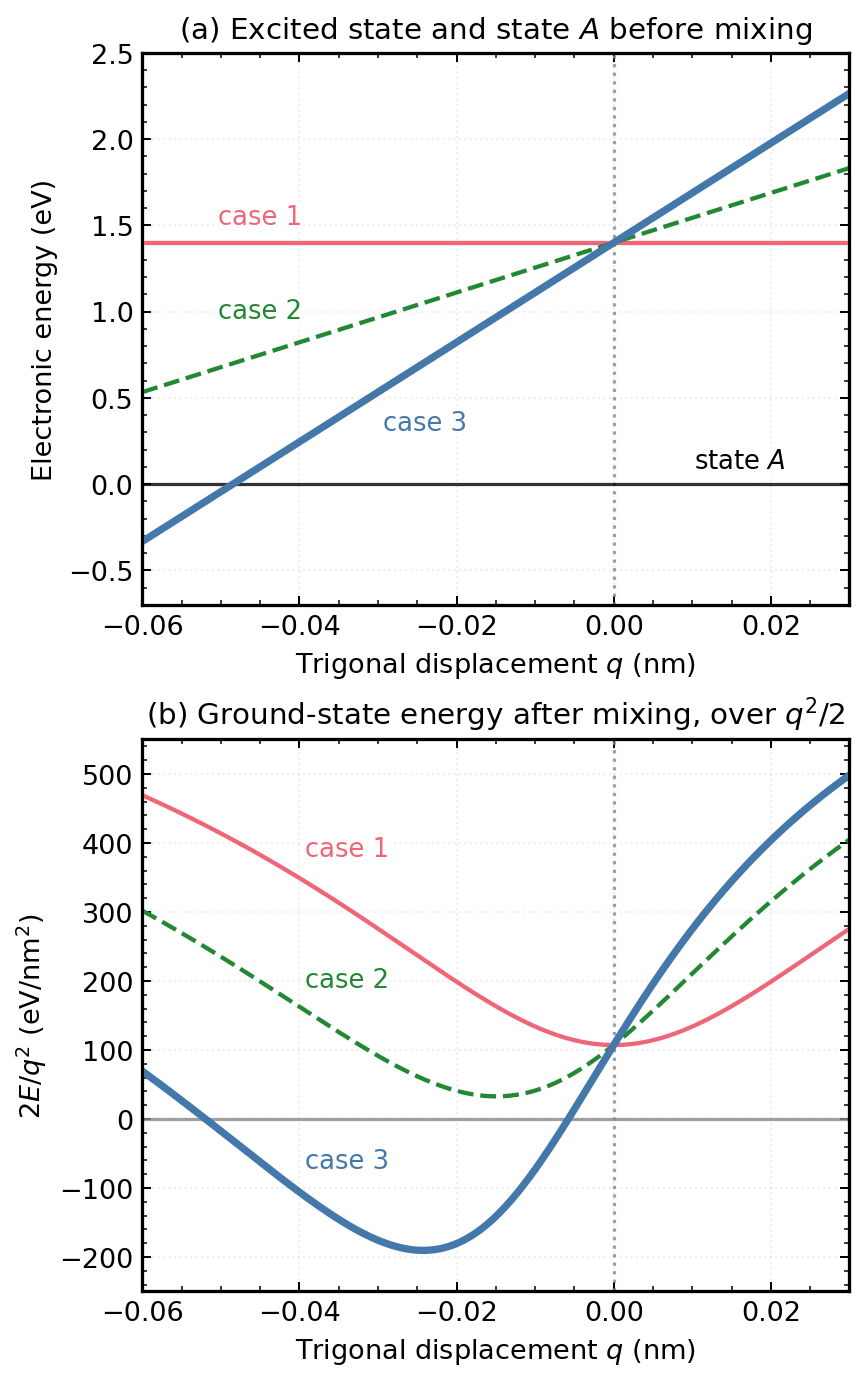

How stiff would the springs around this defect be if its electrons did not respond to the motion? That stiffness, $K_0$, is drawn nowhere, but the lowest points in panel (b) contain it.

The curves come from a model of a silicon vacancy in cubic SiC, with chosen couplings rather than those of the real defect. The coordinate $q$ is the amplitude of a joint motion of the four atoms around the vacancy: for $q>0$ one moves outward and the other three move inward, each a third as far. State $A$ stays at zero electronic energy, while the excited state lies at $D=\Delta+gq$, a straight line in panel (a). The motion mixes the two with strength $Fq$, where $F$ is constant.

**Derivation.** The lower mixed level $\varepsilon$ obeys

$$\varepsilon(\varepsilon-D)=F^2q^2 .$$

The total energy is $E=\tfrac12K_0q^2+\varepsilon$. Call the plotted quantity $R=2E/q^2$ and let $s=K_0-R$ be the softening caused by mixing. Then $\varepsilon=-\tfrac12sq^2$, and inserting this and dividing by $q^2$ gives

$$\tfrac14s^2q^2+\tfrac12s(\Delta+gq)=F^2 .$$

Differentiate with respect to $q$. At the lowest point of $R$, $ds/dq=0$, so only the explicit $q$-dependence remains:

$$\tfrac12s^2q+\tfrac12sg=0 .$$

The lower level lies below zero, so $s>0$ and we may divide by it: $s=-g/q$. Hence, for $g\neq0$,

$$\boxed{K_0=R_{\min}-\frac{g}{q_{\min}}}$$

Neither $F$ nor $\Delta$ is needed.

**Test.** In panel (a), the blue line of case 3 climbs from about $-0.33$ to $2.27$ eV across the full width of 0.09 nm, so $g\approx28.9$ eV/nm. In panel (b), its curve bottoms out near $q=-0.024$ nm at $R\approx-190$ eV/nm². Therefore

$$K_0\approx-190+\frac{28.9}{0.024}\approx1010\ \text{eV/nm}^2 .$$

The dashed green curve provides an independent check. Its line in panel (a) is half as steep, and its minimum in panel (b) is elsewhere in both position and height. Put your own readings into the box: the result should again be close to 1000 eV/nm², with an uncertainty of several per cent, mostly from locating $q_{\min}$.

Case 1 has $g=0$. Its minimum sits at $q=0$, where the formula becomes $0/0$; the position of that minimum alone cannot reveal $K_0$.

**One more parameter.** At $q=0$ the equation for $s$ reduces to $F^2=\tfrac12s\Delta$. Read $\Delta$ where the lines meet in panel (a), and $R$ where the curves meet in panel (b). With $K_0\approx1000$ eV/nm², you get $F\approx25$ eV/nm. That shared height in panel (b) is also the actual curvature of the energy at the symmetric geometry: mixing has removed almost nine tenths of the bare stiffness.